\section*{Subconformal silver deposition from depletion in a trench}

\subsection*{Result and premises}

A trench of width $w$ and depth $h$ is plated from a silver cyanide bath. The silver-bearing species reaches the floor by diffusion and is consumed on the way by both sidewalls. The floor therefore grows more slowly than the sidewall at the mouth. The ratio of the two rates is
\begin{equation}
S=\frac{1}{\cosh p+\dfrac{p\,w}{2h}\sinh p},\qquad p=h\sqrt{\frac{2k}{Dw}} .
\label{eq:S}
\end{equation}
Here $D$ is the diffusivity of the silver-bearing species and $k$ the rate constant of deposition, a velocity. $S=1$ is conformal growth and $S<1$ is subconformal growth.

The premises are:
\begin{itemize}
\item The trench is long, so that nothing varies along its length.
\item Transport inside it is by diffusion alone, without flow or migration.
\item Deposition consumes $kc$ moles per area and time, with the same $k$ on walls and floor.
\item The concentration profile is steady for the momentary shape of the trench.
\item The concentration is nearly uniform across the width.
\end{itemize}
The last two premises are turned into conditions on dimensionless numbers below.

\subsection*{Derivation}

Let $z$ run from the mouth ($z=0$) to the floor ($z=h$), and let $c(z)$ be the concentration averaged over the width. In a slice of thickness $dz$, the net diffusive supply per trench length is $Dw\,c''\,dz$, and the two walls consume $2kc\,dz$. Hence
\begin{equation}
c''=\frac{c}{L^2},\qquad L=\sqrt{\frac{Dw}{2k}},\qquad p=\frac hL .
\label{eq:ode}
\end{equation}
At the floor the arriving flux equals the deposition rate, $-Dc'(h)=kc(h)$. The solution that meets this condition is
\begin{equation}
c(z)=c(h)\left[\cosh\frac{h-z}{L}+\varepsilon\sinh\frac{h-z}{L}\right],\qquad
\varepsilon=\frac{kL}{D}=\frac{w}{2L}=\sqrt{\frac{kw}{2D}} .
\label{eq:profile}
\end{equation}
Since the rate is proportional to $c$, the rate ratio is $S=c(h)/c(0)$. Setting $z=0$ gives $1/S=\cosh p+\varepsilon\sinh p$, and $\varepsilon=pw/(2h)$ turns this into Eq.~\eqref{eq:S}. The mouth concentration has cancelled.

\subsection*{Dimensional analysis}

The ratio depends on $k$, $D$, $w$ and $h$. These contain two independent dimensions, length and time, so two dimensionless groups remain. A convenient pair is
\begin{equation}
a=\frac hw,\qquad K=\frac{kw}{D},\qquad\text{with}\quad p=a\sqrt{2K},\quad \varepsilon=\sqrt{K/2} .
\label{eq:groups}
\end{equation}
The aspect ratio $a$ describes the shape. The number $K$ compares the reaction velocity $k$ with the diffusion velocity $D/w$ across the trench. Because $k$ and $D$ enter only as $k/D$, the limit of fast diffusion is the limit of slow reaction.

The direction of each dependence follows from writing
\begin{equation}
\frac1S=\cosh p+\frac{kh}{D}\,\frac{\sinh p}{p} .
\label{eq:mono}
\end{equation}
Both $\cosh p$ and $\sinh p/p$ increase with $p$. Thus $S$ falls when $k/D$ or $h$ rises, and it rises when $w$ rises at fixed depth.

Shrinking the whole trench at fixed $a$ acts the other way: $p$ and $\varepsilon$ both fall as $\sqrt w$, so $S$ approaches 1. A statement about narrow trenches must therefore say whether depth or aspect ratio is held fixed.

\subsection*{The floor as extra depth}

Put $\varepsilon=\tanh t$, which is possible for $\varepsilon<1$. The addition theorem then gives
\begin{equation}
\frac1S=\frac{\cosh(p+t)}{\cosh t} .
\label{eq:shift}
\end{equation}
For small $\varepsilon$, $t=\varepsilon$ to first order and $\cosh t=1$ up to second order. With $\varepsilon L=w/2$ this becomes
\begin{equation}
S\simeq\frac{1}{\cosh\!\left[(h+w/2)/L\right]} .
\label{eq:sech}
\end{equation}
To first order in $\varepsilon$, a depositing floor acts like an inert floor placed deeper by half the trench width. The reason is one of area: the floor has the area of two wall strips of height $w/2$.

\subsection*{Slow reaction or fast diffusion}

For small $k/D$ at fixed geometry, $p$ is small. Expanding Eq.~\eqref{eq:S} gives
\begin{equation}
S=1-\frac{p^2}{2}\left(1+\frac1a\right)
+p^4\left(\frac5{24}+\frac5{12a}+\frac1{4a^2}\right)+O(p^6) .
\label{eq:small}
\end{equation}
The first-order loss, in the original quantities, is
\begin{equation}
1-S\simeq\frac{k\,h\,(h+w)}{Dw}=K\,a(a+1) .
\label{eq:loss}
\end{equation}
In a deep trench, $a\gg1$, the second-order term is $5p^2/12$ of the first in size. The linear law therefore requires $p^2\ll12/5$.

\subsection*{Fast reaction}

When $k/D$ grows, two regimes follow one another, provided that $a\gg1$.

\textbf{Window $1/a^2\ll K\ll1$.} Here $p$ is large while $\varepsilon$ is small. Writing the hyperbolic functions as exponentials gives
\begin{equation}
S=\frac{2e^{-p}}{1+\varepsilon}\left[1+\frac{1-\varepsilon}{1+\varepsilon}\,e^{-2p}\right]^{-1}
\simeq 2e^{-p}(1-\varepsilon) .
\label{eq:deep}
\end{equation}
The floor rate decays exponentially in $\sqrt{k/D}$, and the factor $1-\varepsilon$ comes from consumption on the floor.

\textbf{Regime $K\gg1$.} The concentration now varies strongly across the width, and the averaged equation no longer follows from its premises. The two-dimensional diffusion equation replaces it. Let $y$ be measured from the mid-plane. The lowest transverse mode is
\begin{equation}
c\propto\cos(\mu y)\left[\cosh\mu(h-z)+\tan x\,\sinh\mu(h-z)\right],\qquad
x=\frac{\mu w}{2},\qquad x\tan x=\frac K2 ,
\label{eq:mode}
\end{equation}
with $0<x<\pi/2$. It satisfies the diffusion equation and the deposition condition on both walls and on the floor. If the mouth profile has this shape, the floor-to-mouth ratio at equal $y$ is
\begin{equation}
S_2=\frac{1}{\cosh(2ax)+\tan x\,\sinh(2ax)} .
\label{eq:S2}
\end{equation}
For $K\to\infty$, set $x=\pi/2-\delta$. The condition on $x$ gives $\pi/(2\delta)=K/2+1$ up to terms of order $\delta$. Inserting this yields
\begin{equation}
\frac1{S_2}=\frac2\pi\left(\frac K2+1\right)\sinh\pi a+(1-2a)\cosh\pi a+O(1/K) .
\label{eq:strong}
\end{equation}
The leading law is $S_2\simeq\pi D/(kw\sinh\pi a)$. The exponential dependence on $\sqrt{k/D}$ has turned into a power law, because $x$, and with it the decay length $w/(2x)$, saturates.

\subsection*{Error of the transverse average}

For small $K$ the condition $x\tan x=K/2=\varepsilon^2$ gives $x=\varepsilon(1-\varepsilon^2/6)$ to this order. Equation~\eqref{eq:S2} then becomes
\begin{equation}
\frac1{S_2}=\cosh p+\varepsilon\sinh p-\frac{p\,\varepsilon^2}{6}\sinh p+\dots
\label{eq:avgerr}
\end{equation}
The first two terms are Eq.~\eqref{eq:S}. The average overstates the depletion, because the concentration at the wall is lower than the mean and the walls consume less than the averaged equation assumes.

At large $p$, the floor changes $S$ by the relative amount $-\varepsilon$ and the transverse variation changes it by $+p\varepsilon^2/6$. The two are equal in size at $p\varepsilon=6$. Since $p\varepsilon=kh/D$, the floor correction is the larger one for $kh/D<6$.

\subsection*{Shallow and deep trenches}

For $h\to0$ at fixed $w$ and $K\ll1$, Eq.~\eqref{eq:loss} reads
\begin{equation}
1-S\simeq\frac{kh}{D}\left(1+\frac hw\right) .
\label{eq:shallow}
\end{equation}
The first term is depletion by the floor, the second is depletion by the walls. They are equal at $h=w$. The consuming areas are already equal at $h=w/2$, but silver bound for the walls travels on average only half the depth, so the walls need twice that area to cause the same drop.

For $h\to\infty$, Eq.~\eqref{eq:deep} applies with a constant $\varepsilon$. Each additional depth $L$ divides the floor rate by $e$.

\subsection*{Narrow and wide trenches at fixed depth}

For $w\to0$, $p$ grows as $w^{-1/2}$ and $\varepsilon$ vanishes as $w^{1/2}$:
\begin{equation}
S\simeq2\exp\!\left(-h\sqrt{\frac{2k}{Dw}}\right)\left(1-\sqrt{\frac{kw}{2D}}\right) .
\label{eq:narrow}
\end{equation}
For large $w$, expansion of Eq.~\eqref{eq:mono} in $h/w$ at fixed $u=kh/D$ gives
\begin{equation}
\frac1S=1+u+\frac{u\,h}{w}\left(1+\frac u3\right)+O(w^{-2}) .
\label{eq:wide}
\end{equation}
The premise $K\ll1$ together with $w\gg h$ makes $u=Kh/w$ small, so within the premises the wide-trench result is $S\simeq1-kh/D$. The walls have dropped out.

\subsection*{Where the crossovers lie}

\textbf{Depth.} Extrapolated upwards, the deep law $2e^{-p}/(1+\varepsilon)$ meets the conformal value 1 at $p=\ln[2/(1+\varepsilon)]$, which is $h\simeq L\ln2-w/2$. For $\varepsilon\to0$ the full formula gives $S=4/5$ at this point. A second marker is the depth at which the floor grows at half the mouth rate. Solving $\cosh p+\varepsilon\sinh p=2$ as a quadratic equation for $e^p$ gives
\begin{equation}
h_{1/2}=L\ln\frac{2+\sqrt{3+\varepsilon^2}}{1+\varepsilon}\simeq L\ln(2+\sqrt3)-\frac w2 .
\label{eq:hhalf}
\end{equation}

\textbf{Width.} At fixed depth, Eq.~\eqref{eq:sech} puts the half-rate point at $(h+w/2)/L=\ln(2+\sqrt3)$. Solving for $w$ with $w\ll h$ gives
\begin{equation}
w_{1/2}\simeq w_0\left(1+\frac{w_0}{h}\right),\qquad
w_0=\frac{2kh^2}{D\,[\ln(2+\sqrt3)]^2} .
\label{eq:whalf}
\end{equation}

\textbf{Reaction.} At fixed geometry, the half-rate value $p_{1/2}$ is the root of $\cosh p+(p/2a)\sinh p=2$, and
\begin{equation}
k_{1/2}=\frac{Dw\,p_{1/2}^2}{2h^2} .
\label{eq:khalf}
\end{equation}

\textbf{Transverse variation.} The small-$K$ form $x=\sqrt{K/2}$ meets the saturated value $\pi/2$ at $K=\pi^2/2$, that is, at $w=\pi^2D/(2k)$.

\begin{center}
\begin{tabular}{lll}
Change & Loss $1-S$ for $p\ll1$, $a\gg1$ & Exponent $p$ for $p\gg1$, $K\ll1$\\ \hline
$k/D$ doubled & doubled & times $\sqrt2$\\
$h$ doubled & times 4 & doubled\\
$w$ halved, $h$ fixed & doubled & times $\sqrt2$\\
$w$ halved, $a$ fixed & halved & divided by $\sqrt2$
\end{tabular}
\end{center}

\subsection*{Numbers for a 300 nm trench}

The trench is 300 nm wide and 1500 nm deep, so $a=$ 5. The model bath has an assumed diffusivity of 0.001 mm$^2$/s and an assumed rate constant of 0.02 mm/s. All results in this section belong to this model. They are
\begin{itemize}
\item decay length $L=$ 2.74 $\mu$m,
\item $p=$ 0.548 and $\varepsilon=$ 0.0548,
\item rate ratio $S=$ 0.844.
\end{itemize}
The linear law, Eq.~\eqref{eq:loss}, gives 0.820 instead.

The following table varies the depth at the same width. The shallow law is $1-kh(h+w)/(Dw)$ and the deep law is $2e^{-p}/(1+\varepsilon)$. A dash marks depths at which the shallow law is negative.
\begin{center}
\begin{tabular}{rrrrr}
$h$ (nm) & $p$ & $S$ & shallow law & deep law\\ \hline
300 & 0.11 & 0.988 & 0.988 & 1.699\\
1500 & 0.55 & 0.844 & 0.820 & 1.096\\
3000 & 1.10 & 0.576 & 0.340 & 0.634\\
6000 & 2.19 & 0.210 & -- & 0.212\\
12000 & 4.38 & 0.024 & -- & 0.024
\end{tabular}
\end{center}

The crossovers are as follows.
\begin{itemize}
\item At the given width, the floor rate falls to half at a depth of 3.46 $\mu$m.
\item At the given depth, it falls to half at a width of 53.7 nm.
\item At the given geometry, it falls to half at a rate constant of 0.0967 mm/s.
\item The small-$K$ form of $x$ meets its saturated value at a width of 247 $\mu$m.
\end{itemize}

The two ways of shrinking a trench can now be compared. At one tenth of the width and the same depth, $S$ is 0.338. At one tenth of the width and the same aspect ratio, $S$ is 0.982.

The plot below shows $S$ from Eq.~\eqref{eq:S} against the width, once at a fixed depth of 1500 nm and once at a fixed aspect ratio of 5, with $D=$ 0.001 mm$^2$/s and $k=$ 0.02 mm/s in both cases. The curves cross at the given width of 300 nm. Towards narrower trenches, $S$ falls at fixed depth but rises towards 1 at fixed aspect ratio.

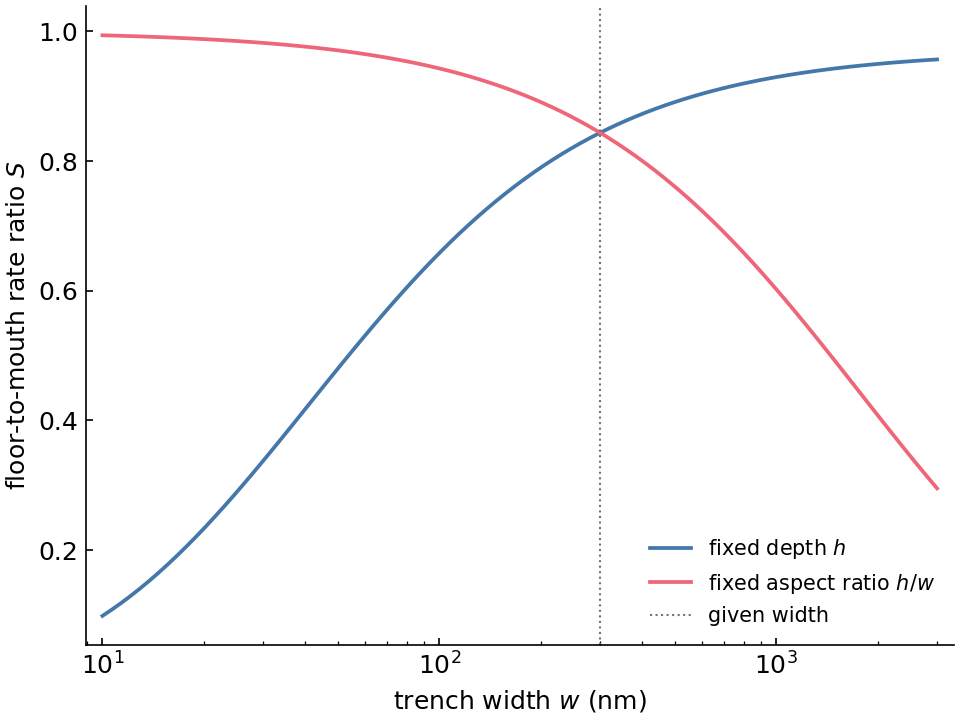

The third crossover can be stated as a potential. Let $k$ follow the Tafel law, $k\propto\exp(\alpha F\Delta/RT)$, where $\Delta$ is a shift of the electrode potential in the cathodic direction and $\alpha$ the transfer coefficient. Then $p\propto\exp(\alpha F\Delta/2RT)$. With an assumed $\alpha=$ 0.5 at 298 K, a shift of 80.9 mV takes the given trench to the half-rate point.

\subsection*{Checking the premises}

\textbf{Transverse average.} Here $K$ is 0.600\%. The two-dimensional ratio of Eq.~\eqref{eq:S2} exceeds $S$ by 0.013\% of its value.

\textbf{Steady profile.} Diffusion over the depth takes a time of order $h^2/D$. With molar volume $V_m$ of the deposit and mouth concentration $c_0$, the walls at the mouth advance at $V_mkc_0$ and meet after $w/(2V_mkc_0)$. The ratio of the two times is
\begin{equation}
\tau=\frac{2V_mkc_0h^2}{Dw}=V_mc_0\,p^2 .
\label{eq:tau}
\end{equation}
The steady-profile premise is $\tau\ll1$. For an assumed $c_0$ of 50 mol/m$^3$ and an assumed $V_m$ of 10 cm$^3$/mol, the walls meet after 15 s and $\tau$ is 0.0150\%.

\textbf{Changing shape.} Equation~\eqref{eq:S} holds for the momentary $w$ and $h$. If the walls have closed in uniformly to a quarter of the initial width at unchanged depth, $p$ has doubled. Depletion thus becomes stronger as the trench narrows, and a fill that starts nearly conformal need not stay so.